Marginal notes on the self-limiting pulse update of a floating-gate synaptic cell

Beside the statement of the result

The cell is an n-channel floating-gate transistor. Each programming pulse adds electrons to its floating gate. V_T denotes the threshold shift, counted from the threshold before the first pulse, so V_T = 0 at pulse number m = 0. The weight w is the read current after m pulses divided by the read current before the first, at the same read bias and temperature. The claim is

V_T(m) = V_c ln(1 + r m/V_c)
w(m) = (1 + r m/V_c)^(−p), with p = q V_c/(n k T).

Here q > 0 is the elementary charge, k is Boltzmann's constant and T is the absolute temperature at read. The constants r, V_c and n are defined below. Four premises carry the proof.

P1. The floating gate couples to the terminals through constant capacitances. C_g is the one to the control gate and C_Σ is the sum of all. Both have the same values during pulse and read. The stored charge is treated as continuous.
P2. At the pulse bias, the injected electron current depends exponentially on the floating-gate potential, with a constant voltage scale V_s.
P3. The pulses are rectangular and identical, and the stored charge stays constant between pulses and until the read is complete.
P4. The read current is a subthreshold current, exponential in the floating-gate potential, at fixed terminal voltages.

Beside "the threshold moves with the stored charge"

Let Q ≥ 0 be the magnitude of the electron charge added since m = 0. Charge balance on the floating gate gives, at fixed terminal voltages,

V_FG = V_FG,0 − Q/C_Σ,

where V_FG,0 is the potential at the same bias before the first pulse. The minus sign comes from the negative charge of the electrons.

The threshold is the control-gate voltage that brings V_FG to a fixed value at the read bias. A control-gate change ΔV_G raises V_FG by C_g ΔV_G/C_Σ. To cancel the drop Q/C_Σ it must equal Q/C_g. Hence

V_T = Q/C_g and V_FG = V_FG,0 − α V_T, with α = C_g/C_Σ.

The capacitance in V_T is C_g, while the one in the potential drop is C_Σ. Their ratio α is the coupling ratio.

Beside "identical pulses obey an exponential law"

By P2 the injected current is I_inj = I_0 exp[(V_FG − V_FG,0)/V_s], where I_0 is its value at the start of the first pulse. Insert the potential just found and use dQ/dt = I_inj:

dV_T/dt = (1/C_g) dQ/dt = (I_0/C_g) exp(−α V_T/V_s).

Time t counts pulse-on time alone, because P3 freezes the charge in between. With pulse length t_p, put t = m t_p. Then

dV_T/dm = r exp(−V_T/V_c), with r = I_0 t_p/C_g and V_c = V_s/α.

This answers how a derivative with respect to a pulse count can be meant. The variable m is on-time in units of t_p. It runs continuously through each pulse, and its whole values mark the ends of pulses. No sum has been replaced by an integral.

Beside "integrating, one finds"

Set u = exp(V_T/V_c). By the chain rule,

du/dm = (u/V_c) dV_T/dm = (u/V_c)(r/u) = r/V_c.

The right-hand side is constant. Since V_T(0) = 0 means u(0) = 1,

u(m) = 1 + r m/V_c.

Taking the logarithm, which is allowed because u > 0, gives

V_T(m) = V_c ln(1 + r m/V_c).

The change of variable is invertible, so this is the one solution with the stated starting value. Every pulse adds the same amount r/V_c to u, and the logarithm turns these equal additions into shrinking steps of V_T.

Beside "r is the shift per pulse"

It is the initial slope, in volts per pulse, and differs from the shift made by the first pulse. For a pulse that starts at shift V_T, u grows from exp(V_T/V_c) to exp(V_T/V_c) + r/V_c. The finite step is therefore

ΔV_T = V_c ln[1 + (r/V_c) exp(−V_T/V_c)].

For x > 0, ln(1 + x) < x, because both sides vanish at x = 0 and the left side has the smaller slope, 1/(1 + x) < 1. Thus ΔV_T < r exp(−V_T/V_c): injection slows down during the pulse itself. If r is to be found from a measured first step Δ_1, the relation to invert is Δ_1 = V_c ln(1 + r/V_c), which gives

r = V_c [exp(Δ_1/V_c) − 1].

Beside "self-limiting"

The word describes the step and does not imply a ceiling. Substituting the solution into the rate law gives

dV_T/dm = r/(1 + r m/V_c),

which tends to zero as m grows. Yet V_T itself grows without bound within the premises, since the logarithm does. Doubling the pulse count from m to 2m adds

V_c ln[(1 + 2 r m/V_c)/(1 + r m/V_c)],

and this tends to V_c ln 2 for large m.

Beside "the subthreshold weight falls as a power"

By P4 the read current is proportional to exp[q V_FG/(n_f k T)], where n_f is the slope factor referred to the floating gate. The prefactor and the terminal voltages are the same before and after the train, so they cancel in the ratio:

w = exp[−q α V_T/(n_f k T)] = exp[−q V_T/(n k T)], with n = n_f/α.

This n is the slope factor referred to the control gate: raising V_G by ΔV_G raises V_FG by α ΔV_G and multiplies the current by exp[q ΔV_G/(n k T)]. Now insert V_T = V_c ln u:

w = exp(−p ln u) = u^(−p) = (1 + r m/V_c)^(−p), p = q V_c/(n k T).

An exponential read of a logarithmic shift is a power law.

Beside the exponent p

Both V_c and n contain the coupling ratio. Writing them out,

p = q (V_s/α)/[(n_f/α) k T] = q V_s/(n_f k T).

The coupling ratio cancels. At given I_0 and C_Σ it also cancels in the pulse scale,

V_c/r = (V_s/α) C_g/(I_0 t_p) = V_s C_Σ/(I_0 t_p),

which together with p sets how many pulses are needed for a given change of weight.

The temperatures also have separate roles. I_0 and V_s belong to the update temperature, whereas n_f and the explicit T belong to the read temperature. When update and read take place at the same temperature, all four quantities are taken there.

Beside "the update depends on the present weight"

Since u = w^(−1/p), the pulse number can be eliminated. One pulse takes w to w′ according to

w′^(−1/p) = w^(−1/p) + r/V_c.

The corresponding rate is

dw/dm = −(p r/V_c) w^(1 + 1/p).

A constant threshold step r per pulse would instead give w = exp[−q r m/(n k T)]. The power law passes into this form when V_c → ∞ at fixed r, n and T, because then V_c ln(1 + r m/V_c) → r m. At finite V_c and m > 0 the inequality ln(1 + x) < x makes the power-law weight the larger of the two.

To find the pulse count for a chosen weight, solve for m:

m = (V_c/r)[w^(−1/p) − 1].

If this is not whole, the next whole number is the first pulse count that takes the weight below the chosen value.

Beside the worked case: update and read at 85 °C

Take a model cell with assumed injection scale V_s = 0.3 V, assumed coupling ratio α = 0.6, assumed floating-gate slope factor n_f = 1.2 and assumed initial slope r = 5 mV per pulse. All four are values at the common temperature of update and read, T = 358.15 K. The train has 20 pulses.

The derived constants are
V_c = V_s/α = 0.500 V
n = n_f/α = 2
kT/q = 30.9 mV
p = q V_c/(n k T) = 8.10
r/V_c = 0.0100.

At the end of the train, u = 1 + r m/V_c = 1.20. The threshold shift is
V_T = V_c ln u = 91.2 mV,
and the weight is
w = u^(−p) = 0.228.

The first pulse shifts the threshold by 4.975 mV and the last one by 4.184 mV, so the step has shrunk along the train. Constant steps of size r would have left a weight of 0.198, below the value found here.

The power-law weight bends away from the straight line of constant threshold steps, and the gap between them widens with every pulse. Both weights are drawn on a logarithmic scale against the pulse number m, continued past the end of the train at m = 20, with r = 5 mV per pulse, n = 2 and T = 358.15 K held fixed, and V_c = 0.500 V for the power law.

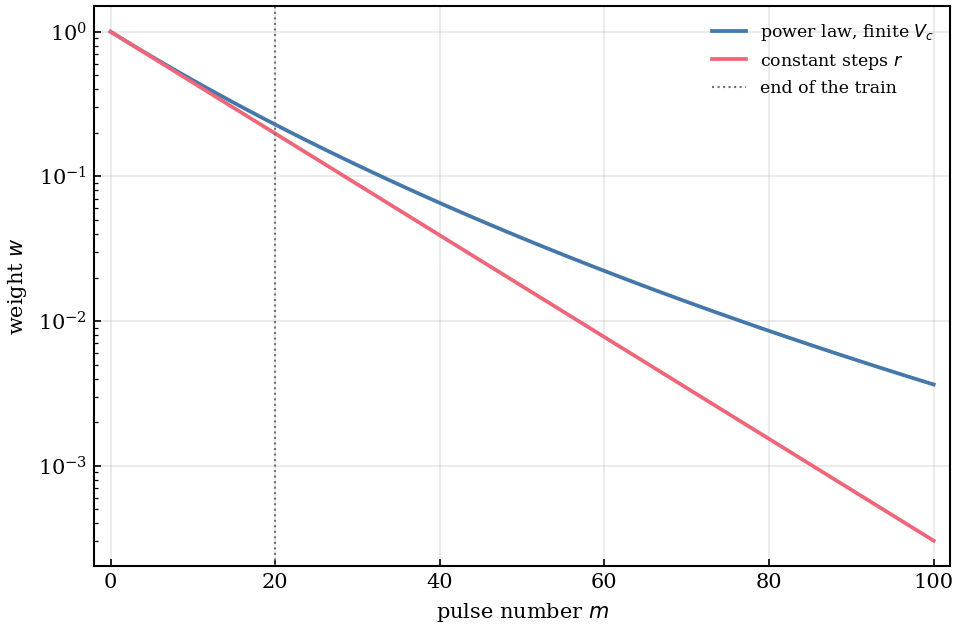

Half the initial weight corresponds to m = (V_c/r)(2^(1/p) − 1) = 8.93. The weight therefore first lies below one half after pulse 9. These numbers describe the model cell with its assumed parameters.